# How slow may the position sensor be? Holding a varactor plate beyond pull-in

A parallel-plate varactor driven by a fixed voltage loses its stable equilibrium at one third of the gap. Feedback from a position sensor can restore stability beyond that point, provided the sensor is fast enough. This guide derives the bound on the sensor's lag and the range of feedback gains that works. At each **Predict** mark, write down your answer before reading on.

## 1. Premises and conventions

- A rigid plate of mass $m$ moves along one axis. Its displacement $x$ is zero at rest without voltage and is counted positive toward the fixed electrode. The initial gap is $g$, so the remaining gap is $g-x$.
- A linear spring of stiffness $k>0$ pulls the plate back. The gas exerts the drag $-b(x)\dot x$, with $b(x)>0$ smooth.
- The plates have facing area $A$, the gap has permittivity $\varepsilon_0$, and fringing fields are left out. The capacitance is then $C=\varepsilon_0A/(g-x)$.
- The source imposes the voltage $V$ without delay.
- The sensor output $y$ follows the position through a first-order lag $\tau>0$:
$$\tau\dot y+y=x .$$
- The controller is proportional. Around a chosen position $x_0$ with holding voltage $V_0>0$ it applies
$$V=V_0-G\,(y-x_0).$$
A positive $G$ lowers the voltage when the plate is reported too close to the electrode.

"Stable" means that every root $s$ of the linearised system's characteristic equation has a negative real part, so that small disturbances, which vary as $e^{st}$, die out. By Lyapunov's indirect method, which applies because the equations are smooth near $x_0<g$, the equilibrium of the full nonlinear system is then asymptotically stable for sufficiently small disturbances.

## 2. The holding voltage

At fixed voltage the electrostatic force toward the electrode is
$$F_e=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$
The equation of motion is therefore
$$m\ddot x+b(x)\dot x+kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$
At rest at $x_0$, velocity and acceleration vanish, and the sensor reads $y=x_0$. The controller then applies $V_0$, and the force balance gives
$$\varepsilon_0AV_0^2=2kx_0(g-x_0)^2. \tag{1}$$
This has a positive solution $V_0$ for every $0<x_0<g$. An equilibrium thus exists beyond one third of the gap too; its stability is the open question.

## 3. The stiffness that has changed sign

> **Predict.** Push the plate slightly toward the electrode while $V=V_0$ is held. Both the spring force and the electrostatic force grow. At what position do they grow equally fast?

Write $x=x_0+\delta$ and keep first-order terms. The slope of the electrostatic force at fixed voltage is
$$\left.\frac{\partial F_e}{\partial x}\right|_0=\frac{\varepsilon_0AV_0^2}{(g-x_0)^3}=\frac{2kx_0}{g-x_0},$$
where the last step uses (1). The spring force has slope $k$. The net restoring stiffness is the difference,
$$k-\frac{2kx_0}{g-x_0}=\frac{k(g-3x_0)}{g-x_0}.$$
It vanishes at $x_0=g/3$, which answers the question. For $g/3<x_0<g$ it is negative, and we write it as $-K_n$ with
$$\boxed{K_n=\frac{k(3x_0-g)}{g-x_0}>0.} \tag{2}$$

With constant voltage the small motion obeys $m\ddot\delta+b\dot\delta-K_n\delta=0$. Here $b$ means $b(x_0)$: the change of $b(x)$ with position multiplies $\dot\delta$ and so enters at second order. The roots of $ms^2+bs-K_n=0$ have the product $-K_n/m<0$. They are therefore real and of opposite sign, and the positive one makes the plate run away.

## 4. The stiffness added by feedback

Let $\eta=y-x_0$ be the deviation of the sensor output. The controller changes the voltage by $-G\eta$. The slope of the force with respect to voltage is
$$\left.\frac{\partial F_e}{\partial V}\right|_0=\frac{\varepsilon_0AV_0}{(g-x_0)^2}=\frac{2kx_0}{V_0},$$
again by (1). The feedback force is thus $-K\eta$, with the feedback stiffness
$$K=\frac{2kx_0}{V_0}\,G. \tag{3}$$
The linearised system consists of two equations:
$$m\ddot\delta+b\dot\delta-K_n\delta=-K\eta,\qquad \tau\dot\eta+\eta=\delta. \tag{4}$$

> **Predict.** If the sensor had no lag, $\eta$ would equal $\delta$. Which values of $K$ would then stabilise the plate?

Without lag the net stiffness would be $K-K_n$. Since $m$ and $b$ are positive, every $K>K_n$ would work, and there would be no upper limit. The lag will supply one.

## 5. The characteristic equation

Insert $\delta=De^{st}$ and $\eta=He^{st}$ into (4). The second equation gives $D=(\tau s+1)H$. If $H$ were zero, $D$ would be zero too, so a nontrivial motion has $H\neq0$. Substitution into the first equation and division by $H$ give
$$(ms^2+bs-K_n)(\tau s+1)+K=0.$$
Multiplying out and collecting powers of $s$,
$$m\tau s^3+(m+b\tau)s^2+(b-K_n\tau)s+(K-K_n)=0. \tag{5}$$

> **Predict.** One coefficient contains the lag with a minus sign, and $K$ does not appear in it. What happens when that coefficient is not positive?

Keep your answer in mind. To judge it we need a criterion for the roots of a cubic.

## 6. When does a cubic have all its roots on the left?

Take a real cubic $s^3+c_2s^2+c_1s+c_0$. It has at least one real root, which we call $-p$. The cubic factors as
$$(s+p)(s^2+qs+r),$$
with real $p,q,r$. Comparison of coefficients gives
$$c_2=p+q,\qquad c_1=pq+r,\qquad c_0=pr.$$
A real quadratic $s^2+qs+r$ has both roots in the left half-plane exactly when $q>0$ and $r>0$. Stability therefore means $p,q,r>0$. The useful combination is
$$c_2c_1-c_0=(p+q)(pq+r)-pr=q\,(p^2+pq+r)=q\,(p^2+c_1). \tag{6}$$

**Claim.** All roots have negative real parts if and only if $c_2,c_1,c_0>0$ and $c_2c_1>c_0$.

*Necessity.* If $p,q,r>0$, the three coefficients are positive, and the right side of (6) is positive.

*Sufficiency.* Let the four inequalities hold.

1. Since $c_1>0$, the factor $p^2+c_1$ is positive. Equation (6) then forces $q>0$.
2. With positive coefficients the cubic is positive for every real $s\ge0$, so its real root $-p$ is negative and $p>0$.
3. From $pr=c_0>0$ it follows that $r>0$.

This is the Routh–Hurwitz criterion for degree three.

## 7. Applying the criterion

Divide (5) by $m\tau>0$. The coefficient of $s^2$ is positive because $m$, $b$ and $\tau$ are. Three conditions remain:
$$K>K_n, \tag{7}$$
$$b-K_n\tau>0, \tag{8}$$
$$(m+b\tau)(b-K_n\tau)>m\tau\,(K-K_n). \tag{9}$$

Condition (8) answers the last prediction. If $b-K_n\tau\le0$, no choice of $K$ can stabilise the plate, because $K$ does not enter that coefficient.

> **Predict.** Solve (9) for $K$. Does a term $K_n$ survive on its own?

Dividing by $m\tau$ gives
$$K<K_n+\frac{(m+b\tau)(b-K_n\tau)}{m\tau}.$$
The fraction expands to
$$\frac{mb-mK_n\tau+b^2\tau-bK_n\tau^2}{m\tau}=\frac b\tau-K_n+\frac{b^2}{m}-\frac{bK_n\tau}{m}.$$
The lone $K_n$ cancels, which leaves the upper limit
$$K_{\max}=\frac b\tau+\frac{b^2}{m}-\frac{bK_n\tau}{m}. \tag{10}$$

It remains to ask when there is room between $K_n$ and $K_{\max}$. The width of the window is the fraction we have just expanded:
$$K_{\max}-K_n=\frac{(m+b\tau)(b-K_n\tau)}{m\tau}. \tag{11}$$
All factors except $b-K_n\tau$ are positive. The window is open precisely when (8) holds. We have proved the result in both directions:

$$\boxed{\text{A stabilising gain exists}\iff \tau<\tau_{\max}=\frac{b}{K_n}=\frac bk\,\frac{g-x_0}{3x_0-g}}$$

$$\boxed{K_n<K<\frac b\tau+\frac{b^2}{m}-\frac{bK_n\tau}{m}}$$

The inequality for $\tau$ is strict: $\tau_{\max}$ is the least upper bound of the permitted lags and is not itself permitted.

## 8. What happens at the edges

> **Predict.** The plate can lose stability at the lower or at the upper end of the gain window. In which case does it creep away, and in which does it start to oscillate?

**Lower edge, $K=K_n$.** The constant term of (5) vanishes, and $s=0$ is a root. Below this edge the cubic is negative at $s=0$ and positive for large $s$. It then has a positive real root, so a disturbance can grow without oscillating.

**Upper edge, $K=K_{\max}$.** Equation (5) factors as
$$\bigl(m\tau s+m+b\tau\bigr)\left(s^2+\frac{b-K_n\tau}{m\tau}\right)=0.$$
There is a pair of imaginary roots $s=\pm i\omega_c$ with
$$\omega_c^2=\frac{b-K_n\tau}{m\tau}. \tag{12}$$
At this edge the plate oscillates at constant amplitude in the linear model.

**Where the edges meet.** As $\tau$ rises to $b/K_n$, the width (11) and the frequency (12) both go to zero. At $\tau=b/K_n$ and $K=K_n$ the cubic becomes $s^2(m\tau s+m+b\tau)$, with a double root at zero.

The mass affects $K_{\max}$ and $\omega_c$ but not $\tau_{\max}$, because the sign of (11) is the sign of $b-K_n\tau$. At given $b$ and $K_n$, a heavier plate tolerates the same range of lags.

## 9. Turning the result around: reachable travel

> **Predict.** For a given sensor, does the lag condition become easier or harder to meet as the plate moves closer to the electrode?

From (2),
$$\frac{dK_n}{dx_0}=\frac{2kg}{(g-x_0)^2}>0.$$
If $b$ does not depend on position, $\tau_{\max}=b/K_n$ falls with travel, and the condition becomes harder. Solve $\tau k(3x_0-g)<b(g-x_0)$ for $x_0$:
$$x_0<g\,\frac{b+k\tau}{b+3k\tau}. \tag{13}$$
For $\tau\to0$ the bound tends to $g$. For $\tau\to\infty$ it tends to $g/3$, the limit without feedback. If $b$ varies with position, the local condition $\tau<b(x_0)/K_n(x_0)$ replaces (13).

## 10. Numerical illustration: a gold varactor

**The spring.** Consider a model varactor whose plate hangs on four identical gold beams. Each beam is a single crystal with its edges along the cube axes. It is clamped at one end, and at the other it is fixed to the plate, which moves without tilting. Stretching of the beam axis and shear deformation are left out.

Under tension along a cube axis the side faces are free of stress. With axial strain $e_1$ and equal side strains $e_2$,
$$\sigma_1=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2.$$
Eliminating $e_2$ gives the axial modulus
$$E=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$
The compiled room-temperature values $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (listed by D. N. Blaschke) yield $E=$ 43.0 GPa.

A beam of length $L$ without distributed load has a cubic deflection $v(u)$. Zero slope at both ends and an end displacement $d$ fix it as $v=d(3u^2/L^2-2u^3/L^3)$. For width $w$ and thickness $t$ the second moment of area is $J=wt^3/12$. The bending energy is
$$\frac{EJ}{2}\int_0^L v''^2\,du=\frac12\,\frac{12EJ}{L^3}\,d^2,$$
so each beam has stiffness $12EJ/L^3=Ewt^3/L^3$. Four beams act in parallel:
$$k=4Ew\left(\frac tL\right)^3.$$
With $w=$ 10 µm, $t=$ 2 µm and $L=$ 200 µm, this gives $k=$ 1.72 N/m.

**The operating point.** The gap is $g=$ 1 µm, and the square plate has sides of 200 µm. The plate is to be held at $x_0=$ 0.6 µm, beyond one third of the gap. The capacitance there is 885 fF, which is 2.5 times its value at $x=0$; at $x=g/3$ the ratio would be 3/2. Equation (1) gives the holding voltage $V_0=$ 0.965 V, and (2) gives $K_n=$ 3.44 N/m.

**The lag limit.** Take an assumed moving mass $m=$ 1.5 × 10⁻⁹ kg and an assumed damping coefficient $b=$ 5 × 10⁻⁵ kg/s at the operating point.

> **Predict.** Which of these two numbers do you need for the largest lag?

The damping coefficient suffices:
$$\tau_{\max}=\frac b{K_n},$$
which is **14.5 µs** for this model.

**A sensor that is fast enough.** For $\tau=$ 5 µs, equation (10) gives $K_{\max}=$ 11.1 N/m. The permitted window runs from 3.44 N/m to 11.1 N/m. The choice $K=$ 5 N/m lies inside it and corresponds, by (3), to a controller gain $G=KV_0/(2kx_0)$ of 2.34 V/µm.

The roots of (5) confirm the choice. One is real, at −2.18 × 10⁵ s⁻¹. The other two form a complex pair with real part −7850 s⁻¹ and imaginary parts ± 2.99 × 10⁴ s⁻¹. All real parts are negative, so a small disturbance dies out.

**A sensor that is too slow.** For $\tau=$ 20 µs, formula (10) gives 1.87 N/m, which lies below $K_n$. The window is empty, and no proportional gain holds the plate at this position.

The plot below shows both edges of the gain window against the sensor lag, with $x_0=$ 0.6 µm, $m=$ 1.5 × 10⁻⁹ kg and $b=$ 5 × 10⁻⁵ kg/s held fixed. Stabilising gains lie above $K_n$ and below $K_{\max}$, as the chosen gain does at a lag of 5 µs. The window narrows as the lag grows and closes where the curves cross, at $\tau_{\max}=$ 14.5 µs.

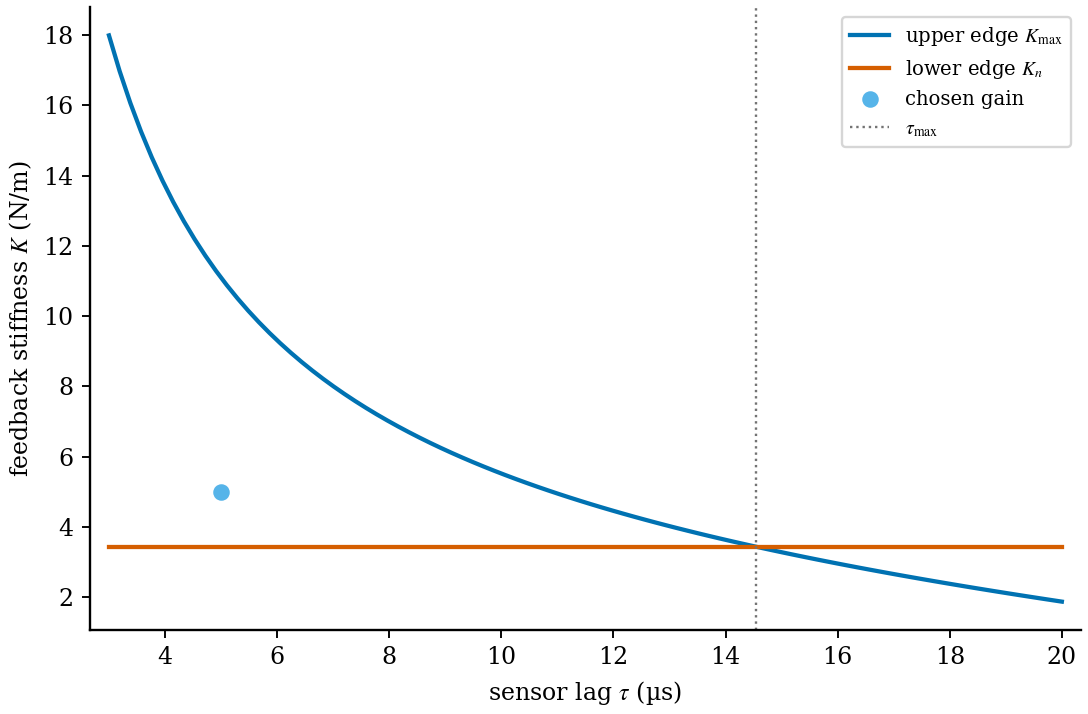

These limits belong to the model varactor, since they rest on the assumed damping and, for the gain window, on the assumed mass.